# Logarithmic outgassing of chlorine from etched metal sidewalls

## 1. Premises and notation

Model system: the sidewall of an etched aluminium line carries a polymer film that binds chlorine. From $t=0$ the line is held at constant temperature $T$. This hold is called the bake, whatever its temperature. $N(t)$ is the number of bound chlorine atoms per unit sidewall area, and $k$ is Boltzmann's constant.

Premises:

1. Each site has a fixed desorption energy $E$ and holds one chlorine atom at $t=0$.
2. A site empties by a first-order process of rate $\kappa(E)=\nu e^{-E/kT}$. The prefactor $\nu$ is the same for all sites and does not depend on $T$.
3. Sites are independent, and released chlorine leaves at once. There is no readsorption, no exchange between sites, no delay by diffusion and no reaction with the metal.
4. The site energies cover the band $E_1<E<E_2$ uniformly, with $g$ sites per unit area and unit energy. The sites are either lumped into equally spaced levels (the *ladder*) or spread continuously (the *band*).

Constants: $\lambda=\ln 10$ = 2.303 and Euler's constant $\gamma$ = 0.5772.

Time enters through the energy $E_t$, at which $\kappa t=1$, and through the values of $\kappa t$ at the two band edges:

$$E_t=kT\ln(\nu t),\qquad x_1=\nu t\,e^{-E_1/kT},\qquad x_2=\nu t\,e^{-E_2/kT}. \tag{1}$$

$E_t$ lies inside the band when $x_2<1<x_1$.

The general statement to be derived is the logarithmic law. For the continuous band, with $x_1\gg1$ and $x_2\ll1$, $N(t)$ approaches

$$N_{\log}(t)=g\left[E_2-kT\left(\ln\nu t+\gamma\right)\right]=-gkT\left(\ln x_2+\gamma\right). \tag{2}$$

According to (2), each decade of bake time removes the same amount, $\lambda gkT$.

## 2. One level: a step on the logarithmic time axis

The occupation $\theta$ of a site obeys $d\theta/dt=-\kappa\theta$ with $\theta(0)=1$. Hence

$$\theta=e^{-\kappa t}=\exp(-e^{u}),\qquad u=\ln\kappa t=\frac{E_t-E}{kT}. \tag{3}$$

As a function of $\ln t$ this is a step from 1 to 0. Its shape does not depend on $E$. Raising $E$ by $kT\ln10$ moves the step one decade later.

The site empties at a random value of $u$, with probability density

$$p(u)=-\frac{d\theta}{du}=\exp(u-e^{u}).$$

The substitution $v=e^u$ gives the generating function $\langle e^{su}\rangle=\int_0^\infty v^{s}e^{-v}\,dv=\Gamma(1+s)$ for $s>-1$. The first two derivatives of $\ln\Gamma(1+s)$ at $s=0$ are the mean and the variance:

$$\langle u\rangle=-\gamma,\qquad \langle u^2\rangle-\langle u\rangle^2=\frac{\pi^2}{6}. \tag{4}$$

The standard deviation of the step is 0.557 decade.

Now replace each step by a sharp one placed at its mean, $u=-\gamma$. All sites below the *front*

$$E_f(t)=kT\left(\ln\nu t+\gamma\right) \tag{5}$$

are then empty, and all sites above it are full. Counting the full sites gives $g(E_2-E_f)$, which is (2). So the constant $\gamma$ in the law is the mean displacement of the single-level step. Sections 5 and 6 give the error of this replacement in closed form.

## 3. The ladder: one level per decade

Cut the band into $M$ cells of width $\Delta$ and put all sites of a cell at its centre. Choose the width to match one decade at the bake temperature:

$$\Delta=kT\ln10,\qquad E_2=E_1+M\Delta,\qquad \varepsilon_j=E_1+\left(j-\tfrac12\right)\Delta,\quad j=1,\dots,M.$$

Each level holds $n=g\Delta=\lambda gkT$ atoms per unit area at $t=0$. Successive rates $\kappa_j=\kappa(\varepsilon_j)$ differ by a factor of ten, $\kappa_{j+1}=\kappa_j/10$. The inventory is

$$N_M(t)=n\sum_{j=1}^{M}e^{-\kappa_jt}. \tag{6}$$

**Shift property.** Since $\kappa_{j+1}\cdot10t=\kappa_jt$, level $j+1$ at time $10t$ has the occupation that level $j$ had at time $t$.

Subtract $N_M(10t)$ from $N_M(t)$. The terms cancel in pairs, and one term survives at each end of the ladder:

$$D_M(t)\equiv N_M(t)-N_M(10t)=n\left[e^{-\kappa_Mt}-e^{-10\kappa_1t}\right]. \tag{7}$$

This is an identity for every $M$ and every $t$. It has three consequences.

- The bracket lies between 0 and 1. No decade removes more than $n=\lambda gkT$, however many levels there are.
- The shortfall $n-D_M$ is the sum of two end terms: what the top level has already lost at time $t$, and what the bottom level still holds at time $10t$.
- In the limit $\kappa_Mt\to0$, $\kappa_1t\to\infty$ both end terms vanish. Every decade then removes exactly $\lambda gkT$, wherever it starts.

The logarithmic loss thus comes from a sum of plain exponentials. In one decade the whole pattern of occupations moves up by one level, and the net change is one level's content.

## 4. The smallest ladder

### How many levels?

Put $z=\kappa_Mt$. Because $10\kappa_1=10^M\kappa_M$, equation (7) becomes

$$\frac{D_M}{n}=e^{-z}-e^{-10^Mz}.$$

This vanishes at $z=0$ and as $z\to\infty$. Its derivative has a single zero, so there is a single maximum:

$$z_*=\frac{M\lambda}{10^M-1},\qquad \frac{D_M^{\max}}{n}=\left(1-10^{-M}\right)10^{-M/(10^M-1)}. \tag{8}$$

A constant loss per decade needs at least two decades to show. Adopt this criterion: two successive decades must each remove $n$ to within a relative tolerance $\delta$ = 0.01.

If the maximum exceeds $(1-\delta)n$, the condition $D_M\ge(1-\delta)n$ holds on one interval $z_-\le z\le z_+$. Both $z$ and $10z$ must fit into that interval, which requires $z_+/z_-\ge10$. The ends $z_\pm$ are the two roots of $e^{-z}-e^{-10^Mz}=1-\delta$.

| $M$ | $z_*$ | $D_M^{\max}/n$ | $z_-$ | $z_+$ | $z_+/z_-$ |
|---|---|---|---|---|---|
| 1 | 0.256 | 0.6968 | none | none | none |
| 2 | 0.0465 | 0.9450 | none | none | none |
| 3 | 0.00691 | 0.9921 | 0.00537 | 0.0100 | 1.86 |
| 4 | 9.21 × 10⁻⁴ | 0.9990 | 4.65 × 10⁻⁴ | 0.0101 | 21.6 |

One or two levels do not reach the tolerance. Three levels reach it, but over less than a factor of ten in starting time. **Four levels form the smallest ladder that meets the criterion.** The table contains none of $g$, $\nu$, $E_1$ and $T$, so this conclusion is independent of them.

### Four levels with numbers

The line is held at 25 °C, or $T$ = 298.15 K. The model parameters are assumed, and all numbers that follow belong to the model:

- assumed prefactor $\nu$ = 1.0 × 10¹³ s⁻¹;
- assumed lower band edge $E_1$ = 0.90 eV;
- assumed site density $g$ = 1.0 × 10¹⁵ cm⁻² eV⁻¹.

Then $kT$ = 25.69 meV, $\Delta$ = 59.16 meV and $E_2=E_1+4\Delta$ = 1.137 eV. Each level holds $n$ = 5.92 × 10¹³ cm⁻², and the initial inventory is $4n$ = 2.37 × 10¹⁴ cm⁻².

A decade meets the tolerance if it starts between $z_-/\kappa_4$ = 240 s and $z_+/\kappa_4$ = 5190 s. Take $t_a$ = 300 s, so that both $t_a$ and $10t_a$ lie in this interval. The occupations are:

| Level $j$ | $\varepsilon_j$ (eV) | $1/\kappa_j$ (s) | $\theta_j(t_a)$ | $\theta_j(10t_a)$ | $\theta_j(10^2t_a)$ |
|---|---|---|---|---|---|
| 1 | 0.9296 | 517 | 0.5595 | 0.0030 | 0 |
| 2 | 0.9887 | 5170 | 0.9436 | 0.5595 | 0.0030 |
| 3 | 1.048 | 5.17 × 10⁴ | 0.9942 | 0.9436 | 0.5595 |
| 4 | 1.107 | 5.17 × 10⁵ | 0.9994 | 0.9942 | 0.9436 |
| Sum, $N_4/n$ | | | 3.4967 | 2.5003 | 1.5061 |

Each column of occupations repeats the previous one, moved by one level. The first decade removes 0.9964 $n$ and the second removes 0.9942 $n$. The second lasts ten times as long as the first.

## 5. The ladder in closed form

Equation (7) gives the slope of the law. The intercept follows from summing (6).

Count the levels from the top with $l=M-j$, so that $\kappa_jt=x_2\,10^{\,l+1/2}$. Define the sum for a ladder that continues downward without end:

$$S(x)=\sum_{l=0}^{\infty}\exp\left(-x\,10^{\,l+1/2}\right).$$

Since $x_1=10^Mx_2$, the finite ladder is a difference of two such sums:

$$N_M=n\left[S(x_2)-S(x_1)\right].$$

Insert the Mellin representation $e^{-a}=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}\Gamma(s)\,a^{-s}\,ds$, valid for $a>0$ and $c>0$. The sum over $l$ is geometric and converges for $\operatorname{Re}s>0$:

$$S(x)=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{\Gamma(s)\,x^{-s}}{2\sinh(\lambda s/2)}\,ds. \tag{9}$$

$\Gamma(s)$ decays exponentially in the imaginary direction and factorially to the left between its poles. The contour can therefore be closed on the left. It encloses three kinds of pole.

**Double pole at $s=0$.** Here $\Gamma(s)=1/s-\gamma+O(s)$, $x^{-s}=1-s\ln x+O(s^2)$ and $2\sinh(\lambda s/2)=\lambda s+O(s^3)$. The residue is $-(\ln x+\gamma)/\lambda$.

**Simple poles at $s=imy$**, with $y=2\pi/\lambda$ and $m=\pm1,\pm2,\dots$ The derivative of the denominator is $\lambda(-1)^m$. Pairing $m$ with $-m$ gives the contribution $P(x)/\lambda$, where

$$P(x)=2\sum_{m=1}^{\infty}(-1)^m\operatorname{Re}\left[\Gamma(imy)\,x^{-imy}\right].$$

**Simple poles at $s=-1,-2,\dots$** The residue of $\Gamma$ at $s=-q$ is $(-1)^q/q!$. These poles contribute

$$U(x)=\sum_{q=1}^{\infty}\frac{(-1)^{q+1}x^q}{2\,q!\,\sinh(q\lambda/2)}=\sum_{l=0}^{\infty}\left[1-\exp\left(-x\,10^{-l-1/2}\right)\right].$$

The second form follows from expanding $1/[2\sinh(q\lambda/2)]$ as a geometric series and summing over $q$.

Add the three contributions and use $n/\lambda=gkT$:

$$\boxed{N_M(t)=N_{\log}(t)+gkT\,P(x_2)+n\,U(x_2)-n\,S(x_1)} \tag{10}$$

The terms of (10):

- $N_{\log}$ is the law (2), with its slope and its constant $\gamma$. It comes from the double pole.
- $nU(x_2)$ is what further levels above $E_2$ would have lost by time $t$. It vanishes as $x_2\to0$.
- $nS(x_1)$ is what further levels below $E_1$ would still hold. It vanishes as $x_1\to\infty$.
- $gkT\,P(x_2)$ is a ripple caused by the discrete spacing. Since $y\lambda=2\pi$, $P(10x)=P(x)$. The ripple therefore cancels from the loss over any decade, as (7) requires. Its mean over one decade of $\ln t$ is zero.

With $|\Gamma(i\eta)|^2=\pi/(\eta\sinh\pi\eta)$ for real $\eta\neq0$, harmonic $m$ of $P$ has the amplitude

$$A_m=2\sqrt{\frac{\pi}{my\,\sinh(\pi my)}}. \tag{11}$$

Here $y$ = 2.729, $A_1$ = 0.0417 and $A_2$ = 4.06 × 10⁻⁴. The leading ripple of the inventory has the amplitude $A_1gkT$ = 0.0181 $n$.

For the four levels at $t_a$, the terms of (10) in units of $n$ are:

| Term | Value |
|---|---|
| $N_{\log}/n$ | 3.48535 |
| $P(x_2)/\lambda$ | 0.01430 |
| $U(x_2)$ | 0.00006 |
| $-S(x_1)$ | -0.00301 |
| Total | 3.49670 |

The direct sum of the four exponentials in (6) is 3.49670.

## 6. The continuous band

### From the ladder to the band

By (3), multiplying the time by $e^{v}$ has the same effect as lowering every level by $kTv$. As $v$ runs from $-\lambda/2$ to $\lambda/2$, each level sweeps once through its own cell. The weight is $n\,dv/\lambda=g\,|dE|$. Therefore

$$\frac1\lambda\int_{-\lambda/2}^{\lambda/2}N_M(te^{v})\,dv=g\int_{E_1}^{E_2}e^{-\kappa(E)t}\,dE\equiv N_{\rm band}(t). \tag{12}$$

The continuous band is exactly the ladder averaged over one decade of $\ln t$. The average removes the ripple of (10). It leaves $N_{\log}$ unchanged, because $N_{\log}$ is linear in $\ln t$.

### Closed form and error bounds

The energy integral in (12) defines $N_{\rm band}$ for any band width and any temperature. Substitute $x=\kappa(E)t$, with $dE=-kT\,dx/x$:

$$N_{\rm band}=gkT\left[\Gamma(0,x_2)-\Gamma(0,x_1)\right],\qquad \Gamma(0,x)=\int_x^\infty\frac{e^{-v}}{v}\,dv. \tag{13}$$

The exponential integral has the decomposition

$$\Gamma(0,x)=-\ln x-\gamma+\operatorname{Ein}(x),\qquad \operatorname{Ein}(x)=\int_0^x\frac{1-e^{-v}}{v}\,dv.$$

Apply it at the upper band edge:

$$\boxed{N_{\rm band}(t)=N_{\log}(t)+gkT\left[\operatorname{Ein}(x_2)-\Gamma(0,x_1)\right]} \tag{14}$$

This has the structure of (10): the law plus one term for each edge, now without ripple.

Both edge terms are positive. From $1-e^{-v}<v$ follows $\operatorname{Ein}(x)<x$. From $1/v<1/x$ in the integrand of (13) follows $\Gamma(0,x)<e^{-x}/x$. Hence

$$-\frac{e^{-x_1}}{x_1}<\frac{N_{\rm band}-N_{\log}}{gkT}<x_2. \tag{15}$$

This proves the law (2) for the continuous band, under premises 1 to 4 and for $x_1\gg1$ and $x_2\ll1$.

### How far inside the band?

By (15), the error is below $\delta\,gkT$ if $x_2\le\delta$ and $x_1e^{x_1}\ge1/\delta$. Let $W$ be the Lambert function, defined by $We^{W}=a$ for argument $a>0$. The two sufficient conditions become

$$E_t-E_1\ge kT\ln W(1/\delta),\qquad E_2-E_t\ge kT\ln(1/\delta). \tag{16}$$

For $\delta$ = 0.01 the margins are 1.22 $kT$ at the lower edge and 4.61 $kT$ at the upper edge. They differ because the step (3) is asymmetric. The occupation of sites below $E_t$ falls as a double exponential of the energy distance, while the loss from sites above $E_t$ falls as a single exponential.

For the band of Section 4, conditions (16) hold from 553 s to 1.63 × 10⁴ s.

### Outgassing flux

Differentiate (13), using $dx_i/dt=x_i/t$:

$$J=-\frac{dN_{\rm band}}{dt}=\frac{gkT}{t}\left(e^{-x_2}-e^{-x_1}\right). \tag{17}$$

Well inside the band the bracket tends to 1, and the flux is $gkT/t$. The bracket is below 1 at all times. Integrating (17) from $t$ to $10t$ therefore gives

$$N_{\rm band}(t)-N_{\rm band}(10t)<\lambda gkT.$$

The band obeys the same ceiling per decade as the ladder.

## 7. Four levels against the general statement

All three inventories below use the same $g$, $\nu$, $E_1$, $E_2$ and $T$. They come from (6), (13) and (2).

Through the middle decades the ladder and the band both follow the straight line of the law, and they leave it only at the two ends, where they level off at $4n$ and at zero. The figure shows the three inventories against bake time at 25 °C for the band of Section 4, with $E_2-E_1=4\Delta$. The vertical lines bound the interval in which conditions (16) hold for $\delta$ = 0.01.

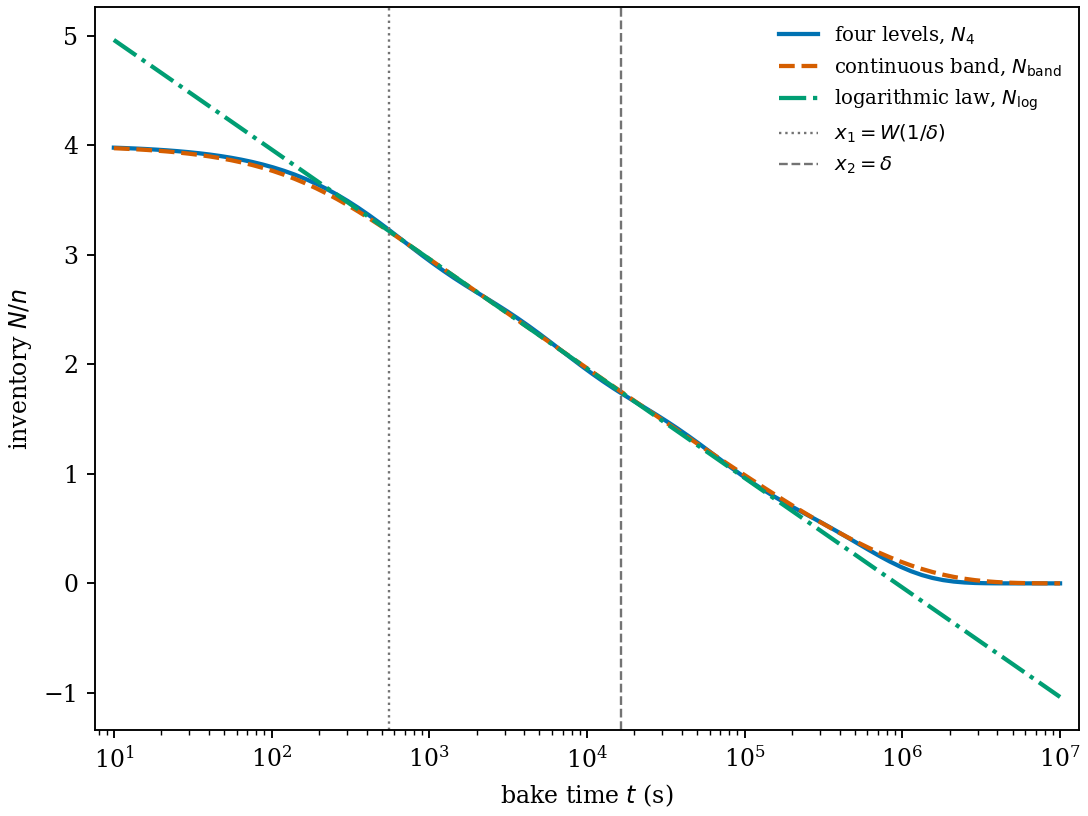

| $t$ (s) | $x_1$ | $x_2$ | $N_4/n$ | $N_{\rm band}/n$ | $N_{\log}/n$ |
|---|---|---|---|---|---|
| 30 | 0.184 | 1.84 × 10⁻⁵ | 3.937 | 3.924 | 4.485 |
| 300 | 1.84 | 1.84 × 10⁻⁴ | 3.497 | 3.459 | 3.485 |
| 3000 | 18.4 | 0.00184 | 2.500 | 2.486 | 2.485 |
| 3.0 × 10⁴ | 184 | 0.0184 | 1.506 | 1.493 | 1.485 |
| 3.0 × 10⁵ | 1840 | 0.184 | 0.562 | 0.562 | 0.485 |
| 3.0 × 10⁶ | 1.84 × 10⁴ | 1.84 | 0.003 | 0.027 | -0.515 |

- **First row.** $x_1<1$, so $E_t$ is below the band. The law exceeds the initial inventory $4n$, because it counts sites below $E_1$ that the model does not have.
- **Third row.** Conditions (16) hold. The band exceeds the law by 8.0 × 10⁻⁴ $n$. The ladder exceeds it by 0.0149 $n$, of which 0.0143 $n$ is ripple.
- **Third to fourth row.** The ladder loses 0.9942 $n$, the band loses 0.9929 $n$, and the law gives $n$.
- **Last row.** $x_2>1$, so $E_t$ is above the band. The law is negative, while (6) and (13) stay positive.

In the second, third and fourth rows, which span two decades, four exponentials and the logarithmic law differ by at most 0.021 $n$.

## 8. Consequences for a bake

**Slope and intercept.** Within (16), $N_{\rm band}$ against $\log_{10}t$ follows a straight line of slope $-\lambda gkT$, with an error below $\delta\,gkT$. The slope fixes $g$ without knowledge of $\nu$ or $E_2$. Those two enter (2) through the single combination $E_2-kT\ln\nu$, so the line at one temperature does not separate them.

**Share per decade.** The initial inventory is $N_0=g(E_2-E_1)$. Each decade within (16) removes the fraction

$$\frac{\lambda gkT}{N_0}=\frac{kT\ln10}{E_2-E_1}. \tag{18}$$

A wider band loses a smaller share of its chlorine per decade.

**Time to a target.** Setting $N_{\log}=\phi N_0$ and solving for the time gives

$$t_\phi=\frac1\nu\exp\left[\frac{E_2-\phi(E_2-E_1)}{kT}-\gamma\right]. \tag{19}$$

The density $g$ drops out. Equal further reductions of $\phi$ cost equal factors in time.

**Numbers for a wider band.** Keep $g$, $\nu$ and $E_1$, and take an assumed upper edge $E_2$ = 1.5 eV. Then $N_0$ = 6.00 × 10¹⁴ cm⁻². Compare the hold at 25 °C with a bake at 100 °C, each starting from the full band. Conditions (16) hold at all six times in the table.

| Quantity | 25 °C | 100 °C |
|---|---|---|
| Loss per decade (cm⁻²) | 5.92 × 10¹³ | 7.40 × 10¹³ |
| Share of $N_0$ per decade (%) | 9.86 | 12.3 |
| Time to $\phi=3/4$ (s) | 3.15 × 10⁴ | 8.52 |
| Time to $\phi=1/2$ (s) | 1.08 × 10⁷ | 905 |
| Time to $\phi=1/4$ (s) | 3.71 × 10⁹ | 9.60 × 10⁴ |
| Factor in time per further quarter | 343 | 106 |

The hotter bake raises the loss per decade by the ratio of the absolute temperatures, a factor of 1.25. It shortens the time to half inventory by a factor of 1.19 × 10⁴. Both follow from the front (5): its position is proportional to $T$, whereas a tenfold longer bake advances it by $kT\ln10$ and so removes just 2.303 $gkT$.